# Count the strips that cross

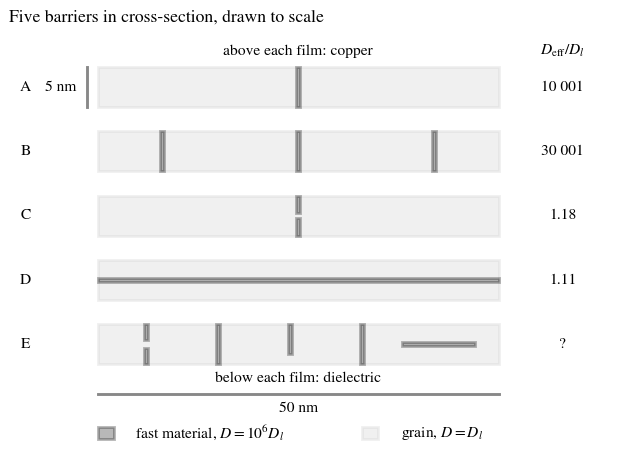

Copper in a chip must be kept out of the insulator beside it, so a thin barrier film is placed between them. These five model films contain slow grains and narrow regions where copper spreads a million times faster. The number on the right compares the steady leak with that of a film made entirely of grain.

Start with A and B. One dark strip gives about 10 000, three give about 30 000. Each strip is 0.5 nm wide in a film 50 nm across, so it takes up one hundredth of the width. One hundredth of a million is ten thousand. For strips that run straight from top to bottom, the rule is

$$\text{relative leak}\approx 1+10\,000\times\text{number of strips}.$$

The strips simply add because they do not compete. If copper dissolves equally well in both materials and is swept away at the bottom, its concentration falls evenly from top to bottom, in strip and grain alike. At any given depth the two match, so nothing drives copper sideways. Where the strips stand makes no difference.

Now look at the small break in C. It spans about an eighth of the film's thickness. The fast parts offer almost no resistance, so the whole concentration drop falls across that short piece of grain. The drop is about eight times steeper than usual, but only over one hundredth of the width, which adds roughly 0.08 to the leak. Copper slipping around the break through the neighbouring grain brings the computed total to 1.18. Ten thousand has shrunk to less than one fifth.

D holds ten times as much fast material as A, yet leaks least of the four. Its dark layer spares the copper one tenth of the journey, and the other nine tenths must still be crossed slowly: $1/0.9=1.11$.

So the rule for a new film is to trace each dark piece from the copper side to the insulator side. If it arrives without a break, it counts for ten thousand. If it doesn't, it adds nothing worth counting beside one that does.

Try it on E. Follow every piece to both edges, count those that qualify, and put your number into the formula.

You can check your answer against B. All the dark pieces have the same thickness, so their lengths show how much fast material each film contains. Laid end to end, those in E stretch nearly twice as far as those in B. Yet E should leak only two thirds as much.